# Clamping factor in cantilever stress measurement

A stressed film bends the strip that carries it. The film stress inferred from the lengthwise curvature depends on whether the strip may also curl across its width. The problems below derive the two limiting calibrations, connect them by a measurable curvature ratio, and apply them to a gold-coated silicon nitride microcantilever.

**Conventions and premises.** The strip has thickness $h_s$, Young's modulus $E$ and Poisson ratio $\nu$, with $0<\nu<1/2$. It is homogeneous, isotropic and linearly elastic. The $x$ axis runs along its length, $y$ across its width, and $z$ points from the mid-plane towards the film.

- Slopes are small, and the strip obeys linear thin-plate theory with $\sigma_z=0$.
- The film has thickness $h_f\ll h_s$. It is treated as a sheet at $z=h_s/2$ with no bending stiffness of its own.
- The film carries the same force per unit width, $f=\sigma h_f$, along $x$ and $y$. Tension is positive, and $\sigma$ is the stress in the film after the strip has bent.
- The curvatures $\kappa_x$ and $\kappa_y$ are positive when the film side is concave. They are uniform over the section considered.

## Problem 1: From film force to bending moment

**Task.** No external moment acts along the length. Find the relation between $f$, $\kappa_x$ and $\kappa_y$.

**Solution.** Let $e_x$ and $e_y$ be the mid-plane strains. With the stated sign of curvature, the strains at height $z$ are

$$\varepsilon_x=e_x-z\kappa_x,\qquad \varepsilon_y=e_y-z\kappa_y .$$

Hooke's law with $\sigma_z=0$ gives the substrate stress

$$\sigma_x=\frac{E}{1-\nu^2}\left(\varepsilon_x+\nu\varepsilon_y\right).$$

Multiply by $z$ and integrate through the thickness. The terms in $e_x$ and $e_y$ are odd in $z$ and vanish, while $\int z^2\,dz=h_s^3/12$. Hence

$$\int_{-h_s/2}^{h_s/2}\sigma_x z\,dz=-D(\kappa_x+\nu\kappa_y),\qquad D=\frac{Eh_s^3}{12(1-\nu^2)} .$$

The film adds the moment $fh_s/2$ per unit width. The total must be zero, so

$$D(\kappa_x+\nu\kappa_y)=\frac{fh_s}{2}. \tag{1}$$

The same steps across the width give the total transverse moment per unit length,

$$m_y=\frac{fh_s}{2}-D(\kappa_y+\nu\kappa_x). \tag{2}$$

A positive $m_y$ is a moment, supplied from outside, that stretches the film side across the width.

## Problem 2: The freely curling strip

**Task.** Nothing restrains the strip across its width. Find its curvature.

**Solution.** Now $m_y=0$. Subtracting the resulting form of (2) from (1) gives

$$D(1-\nu)(\kappa_x-\kappa_y)=0,$$

so $\kappa_x=\kappa_y=\kappa_{\text{free}}$. Equation (1) becomes $D(1+\nu)\kappa_{\text{free}}=fh_s/2$. Inserting $D$ and using $1-\nu^2=(1-\nu)(1+\nu)$ yields

$$\kappa_{\text{free}}=\frac{6f(1-\nu)}{Eh_s^2}. \tag{3}$$

The strip becomes a shallow bowl, with equal curvature in both directions.

## Problem 3: The strip held flat across its width

**Task.** A restraint enforces $\kappa_y=0$ but applies no moment along the length. Find the lengthwise curvature and the moment that the restraint must supply.

**Solution.** Equation (1) reduces to $D\kappa_{\text{flat}}=fh_s/2$, hence

$$\kappa_{\text{flat}}=\frac{6f(1-\nu^2)}{Eh_s^2}. \tag{4}$$

Equation (2) gives the holding moment

$$m_y=\frac{fh_s}{2}-\nu D\kappa_{\text{flat}}=\frac{fh_s}{2}(1-\nu).$$

For a tensile film this is positive: the restraint pushes the bowl flat. At the same film force the lengthwise curvature rises by the factor

$$\frac{\kappa_{\text{flat}}}{\kappa_{\text{free}}}=1+\nu .$$

The reason is visible in (1). Written as $\kappa_x=fh_s/(2D)-\nu\kappa_y$, it shows that a positive transverse curvature lowers the lengthwise one. Holding the strip flat removes that reduction.

## Problem 4: Stress calibrations and the clamping factor

**Task.** Convert a measured $\kappa_x$ into film stress in both limits. Then treat a partly restrained strip whose curvature ratio $r=\kappa_y/\kappa_x$ lies between 0 and 1.

**Solution.** Solve (3) and (4) for $f$ and divide by $h_f$:

$$\sigma_{\text{free}}=\frac{Eh_s^2\kappa_x}{6(1-\nu)h_f},\qquad
\sigma_{\text{flat}}=\frac{Eh_s^2\kappa_x}{6(1-\nu^2)h_f}.$$

For one and the same curvature reading,

$$\frac{\sigma_{\text{free}}}{\sigma_{\text{flat}}}=1+\nu .$$

The order matters. A strip held flat bends more per unit of film force, so a given curvature then corresponds to a smaller stress.

For partial restraint, put $\kappa_y=r\kappa_x$ into (1):

$$\sigma=\frac{Eh_s^2\kappa_x(1+\nu r)}{6(1-\nu^2)h_f}. \tag{5}$$

Define the clamping factor $C$ as the actual lengthwise curvature divided by that of a free strip under the same film force. From (3) and (5),

$$C=\frac{1+\nu}{1+\nu r},\qquad \sigma=\frac{\sigma_{\text{free}}}{C}. \tag{6}$$

The free strip has $r=1$ and $C=1$. The strip held flat has $r=0$ and $C=1+\nu$. Since $1+\nu r$ increases with $r$, the stress of a partly restrained strip lies between the two limiting results.

## Problem 5: Curvatures from surface heights

**Task.** The film surface is profiled at a centre point and at two points a distance $a$ to either side along the length. Extract $\kappa_x$ even if the strip is tilted.

**Solution.** With uniform curvature and a tilt $g$, the height relative to the centre is $w(x)=gx+\kappa_xx^2/2$. The mean of the two outer heights is

$$s_x=\frac{w(a)+w(-a)}{2}=\frac{\kappa_xa^2}{2},$$

in which the tilt has cancelled. Thus $\kappa_x=2s_x/a^2$. Readings at distance $b$ to either side across the width give $\kappa_y=2s_y/b^2$ in the same way.

Because the plate equations are linear, the change in $s_x$ and $s_y$ between uncoated and coated states gives the curvature caused by the film. Any initial shape of the strip drops out.

## Problem 6: Gold on a silicon nitride microcantilever

**Task.** A SiN cantilever of thickness 1 µm is coated with 20 nm of Au. In a section of uniform curvature, the coating changes the mean outer heights by $s_x=$ 60 nm at $a=$ 50 µm and by $s_y=$ 2 nm at $b=$ 15 µm. The tip is free, and the root restrains curling across the width. For the nitride, take an assumed modulus $E=$ 250 GPa and an assumed Poisson ratio $\nu=$ 0.25. Find the film stress and the elastic strain in the gold.

**Solution.**

*Step 1: curvatures.* The height formulas give

- $\kappa_x=$ 48 m⁻¹,
- $\kappa_y=$ 17.8 m⁻¹,
- $r=$ 0.370.

The strip is therefore in neither limit. Equation (6) gives a clamping factor $C=$ 1.14, compared with 1.25 for a strip held flat.

*Step 2: gold stiffness.* Model the film as a single crystal with its [001] axis along $z$. Let $\varepsilon$ be its equal in-plane strain and $\varepsilon_z$ its strain along $z$. Cubic elasticity with a stress-free surface requires

$$\sigma=(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z,\qquad 0=2C_{12}\varepsilon+C_{11}\varepsilon_z .$$

Eliminating $\varepsilon_z$ gives $\sigma=M\varepsilon$ with

$$M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The compiled room-temperature values listed by Blaschke are $C_{11}=$ 192.44 GPa and $C_{12}=$ 162.98 GPa. They yield $M=$ 79.4 GPa.

*Step 3: stress and strain.* Equation (5) uses the measured $r$. Setting $r=1$ or $r=0$ instead gives the limiting calibrations.

| Calibration | Film force $f$ (N/m) | Stress $\sigma$ (MPa) | Strain $\varepsilon$ (%) |
|---|---|---|---|
| Free curling, $r=1$ | 2.67 | 133 | 0.168 |
| Measured $r$ | 2.33 | 117 | 0.147 |
| Held flat, $r=0$ | 2.13 | 107 | 0.134 |

The film is in tension, since its side of the strip is concave. Within this model its stress is 117 MPa. The free-curling formula would overstate it by 14.4 %, and the held-flat formula would understate it by 8.47 %.

The two limiting stresses differ by the factor $1+\nu=$ 1.25. This factor contains neither the thicknesses nor the modulus, so refining those inputs cannot remove the ambiguity. The second curvature reading does remove it: equation (1) then gives the film force directly, with no assumption about how strongly the root restrains the section.

The film stress $\sigma$ from equation (5) is plotted against the curvature ratio $r$, with $\kappa_x=$ 48 m⁻¹, $E=$ 250 GPa, $\nu=$ 0.25, $h_s=$ 1 µm and $h_f=$ 20 nm held fixed. It rises linearly from the held-flat result at $r=0$ to the free-curling result at $r=1$. The measured ratio, $r=$ 0.370, selects a stress of 117 MPa between these limits.

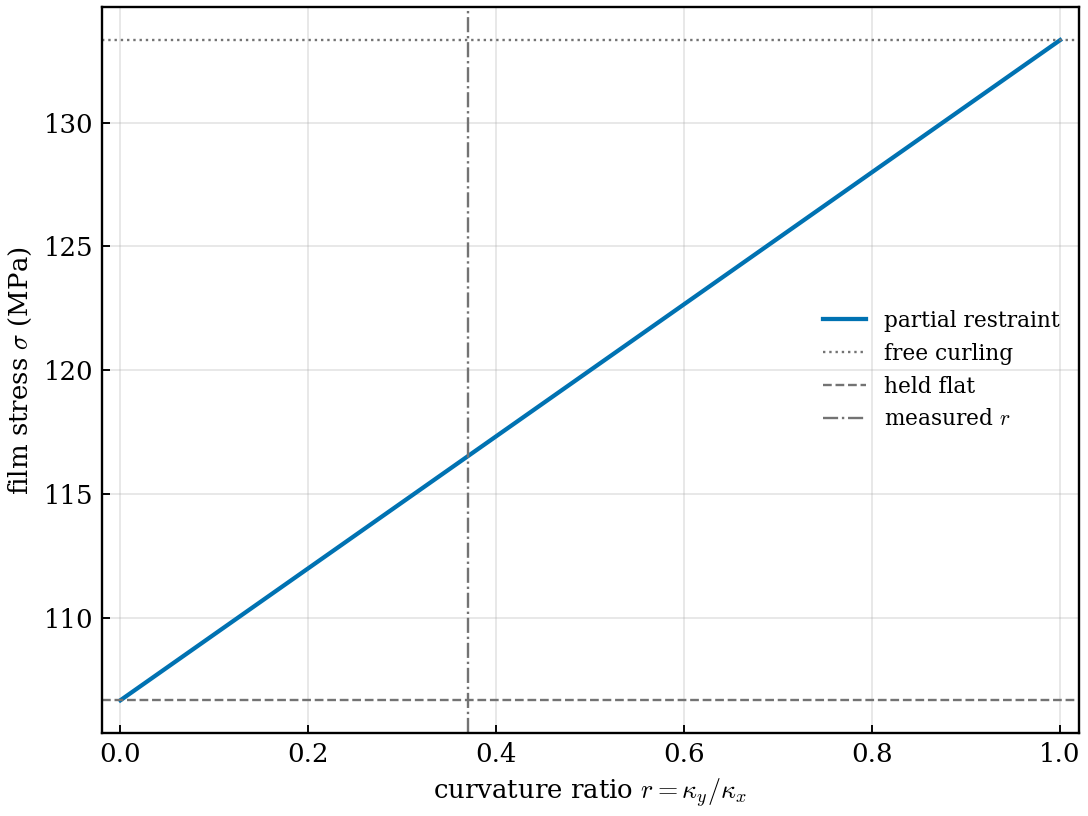

